\section*{Problem: Sn$^{6+}$ in hydrogen with an N$_2$ impurity}

A Sn$^{6+}$ debris ion, $q=6$, enters a buffer gas of H$_2$ that contains N$_2$ at a mole fraction $x_N=0.1\,\%$. The total pressure is $p=10$ Pa and the temperature is $T=300$ K. Each molecule is modelled as a centre that can give up one electron. The ionisation energies are assumed parameters of this model: $I_N=15.5$ eV for N$_2$ and $I_H=16$ eV for H$_2$. All numerical results below are therefore results of the model.

Use the classical over-barrier picture to find:

(a) the distance $R_c$ inside which the electron of N$_2$ can pass to the ion;

(b) the geometric capture cross-section $\sigma_N$;

(c) the kinetic energy released when the electron passes at $R_c$;

(d) the mean path of the ion to its first capture in the gas, and the share of first captures that take place on N$_2$.

\section*{Solution, as comments on one line}

The line to be explained reads, in atomic units, $R_c=(2\sqrt q+1)/I$ and $\sigma=\pi R_c^2$. The comments use SI quantities with the abbreviation
\begin{equation}
k=\frac{e^2}{4\pi\varepsilon_0}=1.440\ \mathrm{eV\,nm}.
\label{k}
\end{equation}
An electron at rest at infinity has energy zero. The ion is a point charge $qe$, and the nuclei are held at a separation $R$ while the electron moves.

\paragraph{Beside ``charge $q$'': which charges does the electron see?}
The electron that moves belongs to neither centre in this count. The molecule without it has charge $+e$. The ion before capture has charge $+qe$. Writing $q-1$ for the ion would let the electron screen itself. At distance $x$ from the molecule, on the line towards the ion, the potential energy of the electron is
\begin{equation}
U(x)=-\frac{k}{x}-\frac{qk}{R-x},\qquad 0<x<R.
\label{U}
\end{equation}

\paragraph{Beside ``$I$'': the level moves too.}
With the ion far away, the electron has energy $-I$. The approaching ion adds an attraction, which has to be averaged over the electron's position. Take a charge density that is spherical about the molecular centre and lies within $r<R$. With $u$ the cosine of the angle to the axis, the average of the inverse distance to the ion over a sphere of radius $r$ is
\begin{equation}
\frac12\int_{-1}^{1}\frac{du}{\sqrt{R^2+r^2-2Rru}}
=\frac{(R+r)-(R-r)}{2Rr}=\frac1R .
\label{shell}
\end{equation}
The radius $r$ has dropped out, so every shell contributes the same shift. To first order in the ion's field, which is the order kept here, the level is
\begin{equation}
\varepsilon(R)=-I-\frac{qk}{R}.
\label{level}
\end{equation}

\paragraph{Beside ``over-barrier'': where is the top?}
The slope of the potential (\ref{U}) vanishes when
\begin{equation}
\frac{k}{x^2}=\frac{qk}{(R-x)^2}.
\end{equation}
Both $x$ and $R-x$ are positive, so the positive root applies: $R-x=\sqrt q\,x$. Hence
\begin{equation}
x_s=\frac{R}{1+\sqrt q},\qquad R-x_s=\frac{\sqrt q\,R}{1+\sqrt q}.
\label{xs}
\end{equation}
The second derivative, $-2k/x^3-2qk/(R-x)^3$, is negative, so this point is a maximum along the axis. Inserting both distances gives its height:
\begin{equation}
U_s=-\frac{k(1+\sqrt q)}{R}-\frac{k\sqrt q\,(1+\sqrt q)}{R}
=-\frac{k(1+\sqrt q)^2}{R}.
\label{Us}
\end{equation}

\paragraph{Beside the same word: could the electron go round the top?}
A calculation on the axis needs an argument for three dimensions. Lay a plane through $x_s$ at right angles to the axis. Every continuous path from the molecule to the ion crosses it. At a distance $\rho$ from the axis, the potential energy on this plane is
\begin{equation}
U_\perp(\rho)=-\frac{k}{\sqrt{x_s^2+\rho^2}}-\frac{qk}{\sqrt{(R-x_s)^2+\rho^2}} .
\end{equation}
Both terms rise with $\rho$, so the lowest point of the plane is at $\rho=0$. Every path must therefore climb at least to $U_s$, and the straight path climbs no higher. The top on the axis is the lowest pass between the two centres.

\paragraph{Beside ``inside $R_c$'': why inside and not outside?}
As the ion approaches, the level and the pass both sink. What counts is the difference between (\ref{level}) and (\ref{Us}):
\begin{equation}
\varepsilon-U_s=-I+\frac{k}{R}\left[(1+\sqrt q)^2-q\right]
=-I+\frac{k(2\sqrt q+1)}{R}.
\label{gap}
\end{equation}
This difference grows steadily as $R$ shrinks, and it changes sign once. The level lies above the pass for $R<R_c$, with
\begin{equation}
R_c=\frac{k(2\sqrt q+1)}{I}.
\label{Rc}
\end{equation}
The bracket in (\ref{gap}) also shows where the $2\sqrt q+1$ comes from: it is the square $(1+\sqrt q)^2$ with the $q$ of the level shift taken away.

If the level is left at $-I$, the result is $k(1+\sqrt q)^2/I$ instead. For $q=6$ this radius is too large by a factor 2.02, and the area built on it by a factor 4.07.

The shifted level $\varepsilon(R)$ and the level left at $-I$ are compared with the height $U_s$ of the pass as functions of $R$, for N$_2$ with $I_N=15.5$ eV and $q=6$. The shifted level meets the pass at $R_c=0.548$ nm, whereas the fixed level already meets it at 1.11 nm as the ion approaches. Inside its crossing, each level lies above the pass.

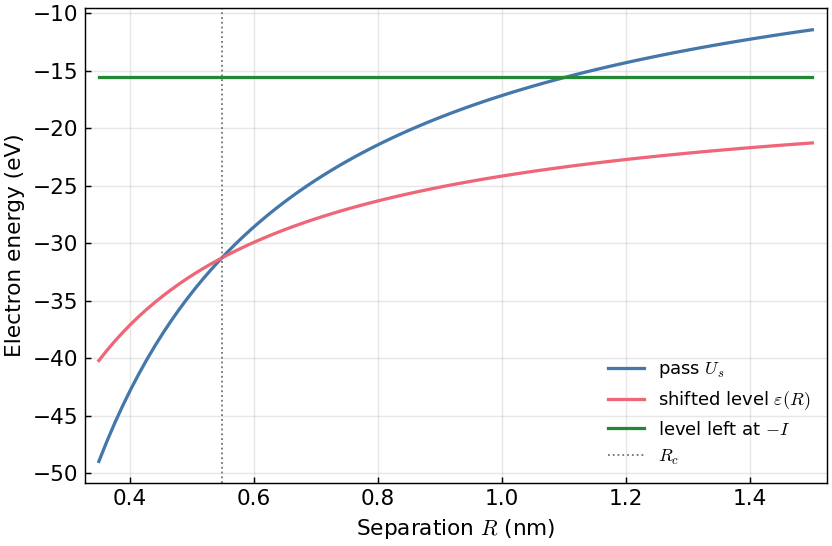

\paragraph{Beside ``in atomic units'': where did the constant go?}
The right side of (\ref{Rc}) is an energy times a length divided by an energy, hence a length. The constant $k$ equals the hartree energy times the Bohr radius, $k=E_h a_0$. Division by $a_0$ gives
\begin{equation}
\frac{R_c}{a_0}=\frac{2\sqrt q+1}{I/E_h},
\end{equation}
which is the atomic-unit form. An ionisation energy in eV must be divided by $E_h$ before it enters there. For N$_2$ in this model, $I_N/E_h=0.5696$.

\paragraph{Answer (a), with a check on the energies.}
Equation (\ref{Rc}) gives
\begin{equation}
R_c=\frac{(2\sqrt6+1)\,(1.440\ \mathrm{eV\,nm})}{15.5\ \mathrm{eV}}
=0.548\ \mathrm{nm}=10.4\,a_0 .
\end{equation}
At this separation the pass lies $0.159$ nm from the molecular centre. Its energy from (\ref{Us}) is $-31.27$ eV. The level from (\ref{level}) is $-31.27$ eV. The two agree, as the definition of $R_c$ demands.

\paragraph{Beside ``captures'': from a distance to an area.}
Equation (\ref{gap}) says that the electron can pass. That it does pass, and stays with the ion, is a further premise. It includes the premise that the ion has a state at the required energy.

Let the ion travel in a straight line until capture, with impact parameter $b$. Its smallest distance from the molecule is then $b$, so it enters the sphere of radius $R_c$ when $b<R_c$. With capture probability $P(b)=1$ for these paths and $P(b)=0$ for the others,
\begin{equation}
\sigma=\int_0^\infty 2\pi b\,P(b)\,db=\int_0^{R_c}2\pi b\,db=\pi R_c^2
=\frac{\pi k^2(2\sqrt q+1)^2}{I^2}.
\label{sigma}
\end{equation}
A constant probability $P_0$ inside the sphere would multiply this area by $P_0$. The word ``geometric'' stands for the choice $P_0=1$.

\paragraph{Answer (b).}
For N$_2$,
\begin{equation}
\sigma_N=\pi\,(0.548\ \mathrm{nm})^2=0.944\ \mathrm{nm^2}.
\end{equation}

\paragraph{Beside the neutral partner: where does kinetic energy come from?}
Before capture, the molecule is neutral. In the first-order picture used here, the ion's attraction to its electron, $-qk/R$, cancels the repulsion from its singly charged core, $+qk/R$. The partners therefore approach without a force. After capture, their charges are $(q-1)e$ and $e$, and they repel each other.

The nuclei keep their velocities while the electron passes at $R_c$. The repulsion then does the work
\begin{equation}
\Delta K=\int_{R_c}^{\infty}\frac{(q-1)k}{R^2}\,dR=\frac{(q-1)k}{R_c}
=\frac{(q-1)I}{2\sqrt q+1}.
\label{dK}
\end{equation}
The ion may first move further inwards, but the force is conservative, so the detour leaves the total unchanged. The energy is shared between both partners.

The electron's account must balance this gain. Let $B$ be its binding energy in the new ion when the partners are far apart. At $R_c$ the singly charged molecular core shifts this level by $-k/R_c$, with the captured electron's density treated as in (\ref{shell}), now about the ion. Equal energies before and after the passage require
\begin{equation}
-I-\frac{qk}{R_c}=-B-\frac{k}{R_c},\qquad
B=I+\frac{(q-1)k}{R_c}=I+\Delta K .
\label{B}
\end{equation}
The kinetic energy is thus paid for by the deeper binding of the electron.

\paragraph{Answer (c).}
For N$_2$, $\Delta K=13.1$ eV, and the electron ends with a binding energy $B=28.6$ eV.

\paragraph{Beside ``cross-section'': what does an impurity contribute?}
The gas is ideal, with number density
\begin{equation}
n=\frac{p}{k_BT}=2410\ \mathrm{\mu m^{-3}} .
\end{equation}
Its molecules are placed independently at random and stay at rest while the ion passes. For H$_2$, equation (\ref{sigma}) with $I_H$ gives $\sigma_H=0.885$ nm$^2$. The probabilities of capture per unit path are
\begin{equation}
\kappa_N=x_N n\sigma_N,\qquad \kappa_H=(1-x_N)n\sigma_H .
\end{equation}
The ion still has its charge $q$ after a path $s$ with probability $e^{-(\kappa_N+\kappa_H)s}$. The mean path to the first capture is therefore
\begin{equation}
\lambda=\int_0^\infty e^{-(\kappa_N+\kappa_H)s}\,ds=\frac1{\kappa_N+\kappa_H}.
\end{equation}
The first capture takes place on N$_2$ with probability
\begin{equation}
f_N=\int_0^\infty \kappa_N e^{-(\kappa_N+\kappa_H)s}\,ds
=\frac{\kappa_N}{\kappa_N+\kappa_H}
=\frac{x_N/I_N^2}{x_N/I_N^2+(1-x_N)/I_H^2}.
\label{share}
\end{equation}
The factor $(2\sqrt q+1)^2$ and the density $n$ have cancelled. In this model the share depends on the composition and on the ratio of the ionisation energies, but not on the charge of the ion, the pressure or the temperature.

\paragraph{Answer (d).}
The mean path is $\lambda=0.468$ mm. The share of first captures on N$_2$ is $f_N=0.107\,\%$, which is 1.07 times the mole fraction. It exceeds the mole fraction because the assumed $I_N$ is smaller than the assumed $I_H$, which gives N$_2$ the larger capture area.